\section{A lost pole in the spectral density of merged aluminium wires}

\subsection{Premises and conventions}

Parallel aluminium wires of permittivity $\varepsilon_i$ fill an area fraction $f$ of an alumina host of permittivity $\varepsilon_m$. The wires may touch and merge. The electric field lies in the plane across them, the response is local and quasi-static, and the cross-section is statistically isotropic in that plane. Fields vary as $e^{-i\omega t}$, so that loss means $\mathrm{Im}\,\varepsilon>0$. With
\begin{equation}
s=\frac{\varepsilon_m}{\varepsilon_m-\varepsilon_i},\qquad
F(s)=1-\frac{\varepsilon_{\rm eff}}{\varepsilon_m},
\label{eq:def}
\end{equation}
the Bergman representation and its first two sum rules, derived in Sec.~\ref{sec:mend}, are
\begin{equation}
F(s)=\sum_n\frac{F_n}{s-s_n},\qquad \sum_n F_n=f,\qquad \sum_n s_nF_n=\frac{f(1-f)}{2},
\label{eq:berg}
\end{equation}
where $F_n\ge 0$ and $0\le s_n<1$. For a continuous spectrum the sums become integrals.

The geometry is modelled by the two-dimensional Bruggeman condition
\begin{equation}
f\,\frac{\varepsilon_i-\varepsilon_{\rm eff}}{\varepsilon_i+\varepsilon_{\rm eff}}
+(1-f)\,\frac{\varepsilon_m-\varepsilon_{\rm eff}}{\varepsilon_m+\varepsilon_{\rm eff}}=0 .
\label{eq:brug}
\end{equation}
It is quadratic in $\varepsilon_{\rm eff}$. The root for which $F\to0$ as $s\to\infty$ is
\begin{equation}
F(s)=1+\frac{2f-1}{2s}-\frac{\sqrt{s-s_-}\,\sqrt{s-s_+}}{s},\qquad
s_\pm=\frac12\pm\sqrt{f(1-f)},
\label{eq:F}
\end{equation}
with principal square roots. The area fraction is $f=0.7$, and $f>1/2$ is used below.

\subsection{A wrong attempt}

\textbf{The argument in this subsection is wrong from its normalisation step onwards.} The spectral density is read from the imaginary part of Eq.~(\ref{eq:F}) just above the real axis, at $u>0$:
\begin{equation}
g(u)=-\frac1\pi\,\mathrm{Im}\,F(u+i0)=\frac{\sqrt{(u-s_-)(s_+-u)}}{\pi u},\qquad s_-<u<s_+ .
\label{eq:g}
\end{equation}
Its integral is
\begin{equation}
\int_{s_-}^{s_+}g(u)\,du=\frac12-\sqrt{s_-s_+}=1-f=0.300.
\label{eq:norm}
\end{equation}
The sum rule demands $0.7$. The attempt blames a lost constant factor and rescales:
\begin{equation}
\tilde g(u)=\frac{f}{1-f}\,g(u),\qquad
\tilde\varepsilon_{\rm eff}=\varepsilon_m\left[1-\int_{s_-}^{s_+}\frac{\tilde g(u)}{s-u}\,du\right]
\qquad\mathrm{(wrong)}.
\label{eq:wrong}
\end{equation}
Since $\int g(u)\,u^{-1}du=2(1-f)/(2f-1)$, the limit $|\varepsilon_i|\to\infty$, which is $s\to0$, gives
\begin{equation}
\tilde\varepsilon_{\rm eff}\to\varepsilon_m\,\frac{4f-1}{2f-1}\qquad\mathrm{(wrong)}.
\label{eq:wronglimit}
\end{equation}
The attempt concludes that the composite is an insulator across the wires, however well the metal conducts.

\subsection{The symptom}

The rescaled density meets the first sum rule by construction, so the second one has to test it. Because $\int u\,g(u)\,du=(s_+-s_-)^2/8=f(1-f)/2$, rescaling produces
\begin{equation}
\int_{s_-}^{s_+}u\,\tilde g(u)\,du=\frac{f^2}{2}=0.245,
\qquad\mathrm{whereas}\qquad \frac{f(1-f)}{2}=0.105.
\label{eq:symptom}
\end{equation}
The density before rescaling had the correct first moment and too little total weight. Non-negative weight that adds to the total and leaves the first moment unchanged can sit at $s=0$ alone.

\subsection{The faulty line}

The fault is the use of Eq.~(\ref{eq:norm}) as the complete normalisation. A pole $F_0/s$ contributes
\begin{equation}
-\frac1\pi\,\mathrm{Im}\,\frac{F_0}{u+i0}=F_0\,\delta(u),
\label{eq:delta}
\end{equation}
which vanishes at every $u>0$. Equation~(\ref{eq:g}) is therefore correct where it is stated, but it cannot show this term. The integral has to include the point $u=0$.

\subsection{The mended derivation}
\label{sec:mend}

\paragraph{Representation.} Let $\theta$ be 1 in the metal and 0 in the host, let $\langle\cdot\rangle$ be the average over a large periodic cell, and let $\mathbf e$ be the real unit vector of the mean field. The local permittivity is $\varepsilon_m(1-\theta/s)$. Let $\Gamma$ be the orthogonal projector onto gradient fields of zero mean. It annihilates uniform and divergence-free fields. Applied to the displacement, it gives
\begin{equation}
\mathbf E=\mathbf e+\frac1s\,\Gamma\theta\mathbf E
\quad\Longrightarrow\quad
\theta\mathbf E=s\,(s-B)^{-1}\theta\mathbf e,\qquad B=\theta\Gamma\theta .
\label{eq:field}
\end{equation}
Averaging the displacement along $\mathbf e$ then yields
\begin{equation}
F(s)=\frac1s\langle\mathbf e\cdot\theta\mathbf E\rangle
=\langle\theta\mathbf e\cdot(s-B)^{-1}\theta\mathbf e\rangle .
\label{eq:resolvent}
\end{equation}
The operator $B$ is self-adjoint with spectrum in $[0,1]$, so Eq.~(\ref{eq:resolvent}) is a sum over poles $s_n$ with weights $F_n\ge0$. An eigenfield with $s_n=1$ lies in the metal and is itself a gradient field of zero mean. Its overlap with $\theta\mathbf e$ vanishes, and no pole stands at $s=1$.

\paragraph{Sum rules.} The total weight is $\langle\theta\mathbf e\cdot\theta\mathbf e\rangle=f$, with any weight at $s=0$ included. In terms of the Fourier coefficients $\theta_{\mathbf k}$ of $\theta$, the first moment is
\begin{equation}
\langle\theta\mathbf e\cdot\Gamma\theta\mathbf e\rangle
=\sum_{\mathbf k\ne0}|\theta_{\mathbf k}|^2\,\frac{(\mathbf k\cdot\mathbf e)^2}{k^2}.
\label{eq:first}
\end{equation}
The values for two perpendicular directions $\mathbf e$ in the plane add up to $\sum_{\mathbf k\ne0}|\theta_{\mathbf k}|^2=f-f^2$. Isotropy makes them equal, so each is $f(1-f)/2$. In three dimensions three equal directions share the sum, and $1/3$ replaces $1/2$.

If one pole carries all the weight, the two rules place it at $s=(1-f)/2$ with strength $f$. This is the two-dimensional Maxwell Garnett formula, which has no pole at $s=0$ for $f<1$.

\paragraph{The missing weight.} As $s\to0$ from the upper half-plane, the product of roots in Eq.~(\ref{eq:F}) tends to $-\sqrt{s_-s_+}=-(f-1/2)$. The residue is therefore
\begin{equation}
F_0=\lim_{s\to0}sF(s)=\frac{2f-1}{2}+\left(f-\frac12\right)=2f-1=0.400.
\label{eq:F0}
\end{equation}
The remainder is analytic off the cut and vanishes at infinity, so Cauchy's theorem gives
\begin{equation}
F(s)=\frac{2f-1}{s}+C(s),\qquad C(s)=\int_{s_-}^{s_+}\frac{g(u)}{s-u}\,du .
\label{eq:mended}
\end{equation}
The normalisation now closes without rescaling: $(2f-1)+(1-f)=f$. The pole adds nothing to the first moment, which stays at $f(1-f)/2$.

The pole also measures percolation. For $|\varepsilon_i|\to\infty$ one has $s\simeq-\varepsilon_m/\varepsilon_i$, hence $\varepsilon_{\rm eff}/\varepsilon_i\to F_0$. The merged wires conduct across the plane with the fraction $0.400$ of the metal's conductivity, where Eq.~(\ref{eq:wronglimit}) gave an insulator.

\subsection{The size of the error}

Subtracting the mended permittivity from the wrong one gives
\begin{equation}
\tilde\varepsilon_{\rm eff}-\varepsilon_{\rm eff}
=\varepsilon_m(2f-1)\left[\frac1s-\frac{C(s)}{1-f}\right].
\label{eq:error}
\end{equation}
For numbers, the metal is given a model Drude response
\begin{equation}
\varepsilon_i=1-\frac{E_p^2}{E(E+i\Gamma_D)},
\label{eq:drude}
\end{equation}
with assumed plasma energy $E_p=15$ eV and assumed damping $\Gamma_D=0.5$ eV. The host has the assumed permittivity $\varepsilon_m=3$. At the photon energy $E=1$ eV the results are
\begin{equation}
\begin{array}{ll}
\mathrm{wrong:} & \tilde\varepsilon_{\rm eff}=14.9+0.872\,i,\\[2pt]
\mathrm{mended:} & \varepsilon_{\rm eff}=-64.7+36.4\,i .
\end{array}
\label{eq:numbers}
\end{equation}
The magnitude of the error is $1.17$ times that of the mended permittivity, and the real part has the wrong sign. The overlooked pole holds the share $F_0/f=0.571$ of the total spectral weight. In this model, leaving it out turns a metallic response across the wires into a dielectric one.

The real part of the effective permittivity is plotted against the photon energy $E$ for the mended and the wrong result, with $f=0.7$, $\varepsilon_m=3$, $E_p=15$ eV and $\Gamma_D=0.5$ eV held fixed. Over the whole range shown the mended curve stays negative and the wrong one positive. The gap between them is widest at the low-energy end.

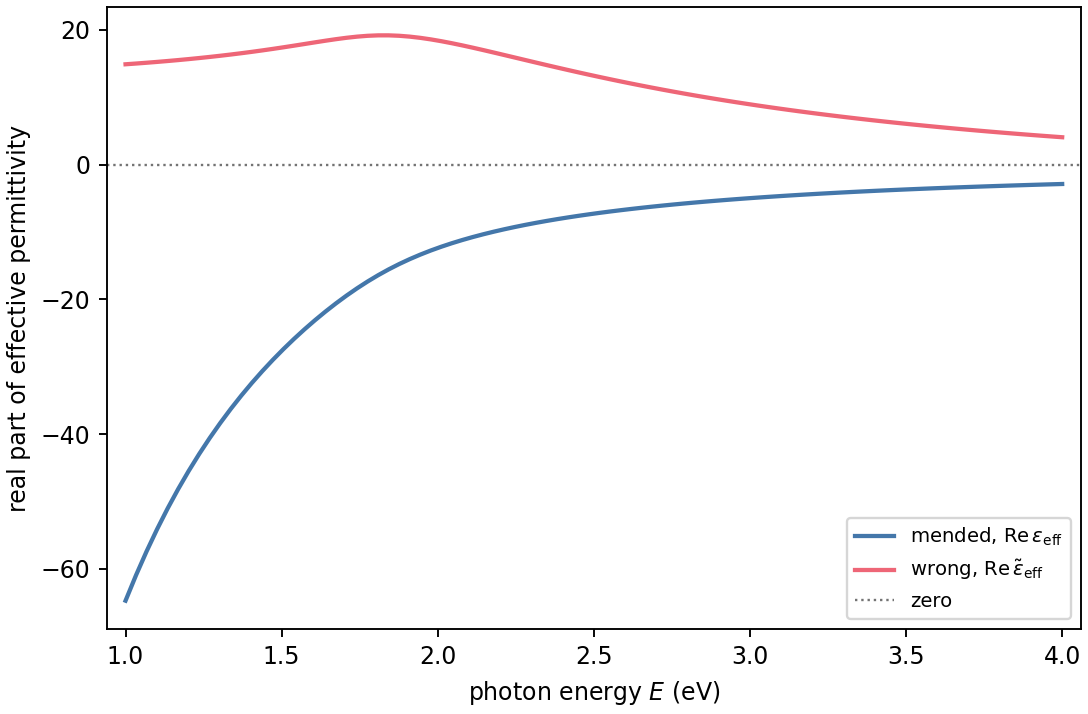

